# Fastest latching of a DRAM sense amplifier without discharge of the high bitline

A cross-coupled NMOS pair amplifies a small difference between two bitlines when its common source is pulled down. Lowering the source raises the gate drive of both transistors. It speeds the discharge of the low bitline, but past a certain point it also turns on the transistor attached to the high bitline. We derive the source waveform that makes the difference grow fastest while the high bitline loses no charge, and the time that this takes.

## 1. Circuit and premises

The high and low bitlines have voltages $V_H$ and $V_L$, measured from ground, and their difference is

$$v = V_H - V_L .$$

The high-side transistor $M_H$ has its drain on the high bitline and its gate on the low bitline. The low-side transistor $M_L$ has its drain on the low bitline and its gate on the high bitline. Their sources are joined at a node of voltage $V_S(t)$. The results hold under the following premises.

1. **Bitlines.** Each bitline is a single node with the same constant capacitance $C$ to ground. There is no capacitance between the bitlines or from a bitline to the source node. The NMOS drain currents are the sole currents on the bitlines, so any PMOS restore devices are off.
2. **Transistors.** Both have the same constant threshold $V_T>0$ and the same gain factor $\beta$. They obey the square law below at every instant, with no subthreshold current, body effect or channel-length modulation.
3. **Drive.** An ideal driver can give $V_S$ any piecewise continuous waveform with $0\le V_S\le V_L$. The common node therefore acts as the source of both transistors.
4. **Initial state.** At $t=0$ the high bitline is at $V_P$ and the low bitline at $V_P-v_0$, with $0<v_0<V_T$.
5. **Headroom.** The initial level satisfies $V_P\ge 2V_T$.

For $V_{DS}\ge0$, the square law and our convention for $\beta$ are

$$
I_D=\begin{cases}
0, & V_{GS}\le V_T \quad\text{(off)},\\[2pt]
\dfrac{\beta}{2}(V_{GS}-V_T)^2, & 0<V_{GS}-V_T\le V_{DS}\quad\text{(saturation)},\\[6pt]
\beta\left[(V_{GS}-V_T)V_{DS}-\dfrac{V_{DS}^2}{2}\right], & V_{DS}<V_{GS}-V_T\quad\text{(triode)}.
\end{cases}
$$

The three cases can be written as one. Let $a=V_{GS}-V_T$ be the overdrive. The triode bracket equals $\tfrac12[a^2-(a-V_{DS})^2]$, and $a-V_{DS}=V_{GD}-V_T$ is positive in triode and not positive in the other two cases. With the notation $(x)_+=\max(x,0)$,

$$
I_D=\frac{\beta}{2}\left[(V_{GS}-V_T)_+^2-(V_{GD}-V_T)_+^2\right]. \tag{1}
$$

A conducting transistor thus leaves saturation when its gate rises more than $V_T$ above its drain.

## 2. The condition for no discharge

Charge conservation on the two bitlines gives

$$
C\frac{dV_H}{dt}=-I_H,\qquad C\frac{dV_L}{dt}=-I_L,\qquad C\frac{dv}{dt}=I_L-I_H, \tag{2}
$$

where $I_H$ and $I_L$ are the drain currents of $M_H$ and $M_L$. It is convenient to describe the drive by the margin by which $M_H$ is below threshold,

$$
u=V_T-(V_L-V_S). \tag{3}
$$

Premise 3 implies $u\le V_T$.

For $M_H$ the overdrive is $V_L-V_S-V_T=-u$, and the gate-drain voltage is $-v$. While $v$ is positive, the second term of (1) vanishes for this transistor. For $M_L$ the overdrive is $V_H-V_S-V_T=v-u$, and the gate-drain voltage is $v$. Equation (1) then gives

$$
I_H=\frac{\beta}{2}(-u)_+^2,\qquad
I_L=\frac{\beta}{2}\left[(v-u)_+^2-(v-V_T)_+^2\right]. \tag{4}
$$

The current $I_H$ cannot be negative, so charge that leaves the high bitline is not returned. That bitline keeps its voltage if and only if $I_H=0$ throughout, which by (4) means

$$
u\ge0,\qquad\text{that is,}\qquad V_S\ge V_L-V_T. \tag{5}
$$

Call a drive that satisfies (5) *admissible*. Under an admissible drive $V_H=V_P$ and $V_L=V_P-v$. Since $u\le V_T$, the first term in the bracket of $I_L$ is at least as large as the second, so $I_L\ge0$. The difference therefore never falls below $v_0$, and it stays positive as (4) requires.

## 3. The fastest admissible drive

For $u\ge0$ we have $(v-u)_+\le v$, with equality at $u=0$ and strict inequality otherwise. The second term of $I_L$ does not contain $u$. At a given difference $v$, the low-side current is therefore bounded by its value at $u=0$:

$$
C\frac{dv}{dt}=I_L\le I_{\max}(v)=\frac{\beta}{2}\left[v^2-(v-V_T)_+^2\right]. \tag{6}
$$

This bounds the rate at each instant. To bound the total time, divide (6) by $I_{\max}(v)$, which is positive, and integrate from $0$ to the time $t_f$ at which the difference reaches a target $v_f$. Changing the integration variable from $t$ to $v$ on the left gives

$$
C\int_{v_0}^{v_f}\frac{dv}{I_{\max}(v)}\le t_f. \tag{7}
$$

The left side does not depend on the waveform. A drive with $u=0$ throughout attains it, and a drive with $u>0$ during any interval of nonzero length takes longer. Holding back early therefore cannot be made up later. The fastest admissible drive keeps $M_H$ at threshold:

$$
V_S(t)=V_L(t)-V_T=V_P-V_T-v(t). \tag{8}
$$

This drive is available as long as (8) does not ask for a source voltage below ground, that is, for $v\le V_P-V_T$.

## 4. Growth in saturation

Under the drive (8), $M_L$ has overdrive $v$ and a constant drain-source voltage $V_L-V_S=V_T$. It is saturated for $v\le V_T$. By premise 5, $V_P-V_T\ge V_T$, so the source stays at or above ground during this whole stage. Equation (6), taken with equality, becomes

$$
C\frac{dv}{dt}=\frac{\beta}{2}v^2. \tag{9}
$$

Separate the variables and integrate from the initial state:

$$
\int_{v_0}^{v}\frac{dv'}{v'^2}=\frac{1}{v_0}-\frac{1}{v}=\frac{\beta t}{2C}. \tag{10}
$$

Solving for $v$ gives the growth law,

$$
\boxed{\,v(t)=\frac{v_0}{1-\beta v_0t/(2C)}\,},\qquad 0\le t\le t_1. \tag{11}
$$

The stage ends at the time $t_1$ when $v=V_T$. From (10),

$$
\boxed{\,t_1=\frac{2C}{\beta}\left(\frac{1}{v_0}-\frac{1}{V_T}\right)}. \tag{12}
$$

By (7), no admissible drive reaches $v=V_T$ sooner. The denominator of (11) would vanish at $t_\infty=2C/(\beta v_0)$, but $t_1=t_\infty(1-v_0/V_T)$ is earlier, so the pole lies outside the range of the formula.

Inserting (11) into (8) gives the waveform that the driver must supply:

$$
V_S(t)=V_P-V_T-\frac{v_0}{1-\beta v_0t/(2C)},\qquad
\frac{dV_S}{dt}=-\frac{\beta v^2}{2C}. \tag{13}
$$

The source first steps to $V_P-V_T-v_0$, which brings $M_H$ to threshold. It then falls with increasing speed. Between $t=0$ and $t_1$, its slew rate and the current $I_L$ that the driver sinks both rise by the factor $(V_T/v_0)^2$.

Equation (10) also shows where the time is spent. Going from $v$ to $2v$, with $2v\le V_T$, takes

$$
\frac{2C}{\beta}\left(\frac1v-\frac1{2v}\right)=\frac{C}{\beta v}. \tag{14}
$$

Each doubling takes half as long as the one before, so the first doubling is the slowest.

## 5. Continuation in the triode region

For $v>V_T$ the fastest drive is still (8), but both terms in (6) now contribute:

$$
C\frac{dv}{dt}=\frac{\beta}{2}\left[v^2-(v-V_T)^2\right]=\beta V_T\left(v-\frac{V_T}{2}\right). \tag{15}
$$

The quantity $v-V_T/2$ grows exponentially from its value $V_T/2$ at $t_1$, so

$$
v(t)=\frac{V_T}{2}\left[1+\exp\!\left(\frac{\beta V_T(t-t_1)}{C}\right)\right]. \tag{16}
$$

At $v=V_T$, equations (9) and (15) both give the slope $\beta V_T^2/(2C)$, and the two stages join without a kink. The source reaches ground when the difference equals $v_g=V_P-V_T$. Inverting (16) gives the time of that event:

$$
t_g=t_1+\frac{C}{\beta V_T}\ln\!\left(\frac{2v_g}{V_T}-1\right). \tag{17}
$$

If the source then stays at ground, $V_L$ continues to fall from $V_T$. The margin $u=V_T-V_L$ remains non-negative, and $M_H$ stays off.

These formulas separate two effects of a low threshold. It shortens $t_1$ by moving the end of saturation to a smaller difference, while the growth law (11), which does not contain $V_T$, is unchanged. It also adds headroom: $v_g$ is larger at a given $V_P$, and premise 5 can be met at a lower bitline voltage.

## 6. Comparison with a single step

The benefit of shaping the waveform can be measured against a source that steps once and is then held. By (5), the deepest admissible step at $t=0$ is to $V_S=V_P-V_T-v_0$. With the source held there, (3) gives $u=v-v_0$, so the drive remains admissible and the overdrive $v-u$ of $M_L$ stays at $v_0$.

For $v\le V_T$, equation (4) gives the constant current $\beta v_0^2/2$, and the difference grows linearly. It reaches $V_T$ at

$$
t_{\text{step}}=\frac{2C\,(V_T-v_0)}{\beta v_0^2}=\frac{V_T}{v_0}\,t_1. \tag{18}
$$

The shaped drive is faster by the factor $V_T/v_0$, because it turns each increase in the difference into additional overdrive for $M_L$.

## 7. Numerical illustration: a low-threshold sense pair

Take a model sense pair with $V_T$ = 0.25 V. The other parameters are assumed: $C$ = 40 fF, $\beta$ = 1 mA/V², $V_P$ = 0.6 V and $v_0$ = 50 mV. They satisfy $v_0<V_T$ and $V_P\ge2V_T$, and the results below are those of this model.

The table follows the fastest admissible drive. Times come from (10) and (17), source voltages from (8), and currents from (6). The high bitline is at 0.6 V in every row.

| Point | $v$ (mV) | $t$ (ns) | $V_S$ (mV) | $I_L$ (µA) |
|---|---|---|---|---|
| Start, after the initial step | 50 | 0 | 300 | 1.25 |
| First doubling | 100 | 0.800 | 250 | 5 |
| Second doubling | 200 | 1.20 | 150 | 20 |
| End of saturation | 250 | 1.28 | 100 | 31.25 |
| Source at ground | 350 | 1.37 | 0 | 56.25 |

During the saturated stage, the downward slew rate of the source rises from 31.25 mV/ns to 781 mV/ns. The first doubling takes 62.5 % of that stage. The triode stage adds 94.0 ps before the source reaches ground.

The difference reaches $V_T$ after $t_1$ = 1.28 ns, the shortest time possible in this model without discharge of the high bitline. The deepest admissible single step needs 6.40 ns, which is 5.0 times as long.

The difference $v$ is plotted against time for both drives, with the parameters above, until the shaped source reaches ground at $t_g$ = 1.37 ns. The curves leave $v_0$ = 50 mV with the same slope, but the single step keeps that slope, while the fastest drive steepens according to (11) and, beyond $t_1$, according to (16). At $t_1$ the fastest drive has reached $V_T$ = 250 mV, and the single step only 90 mV.

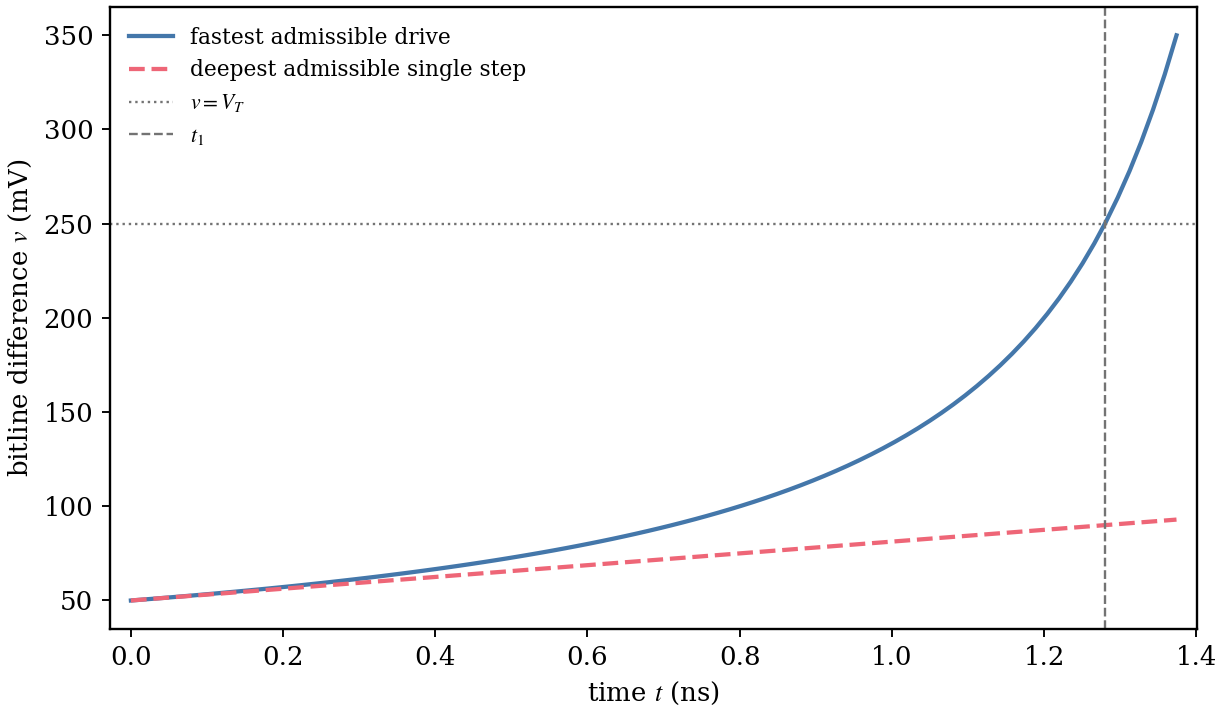

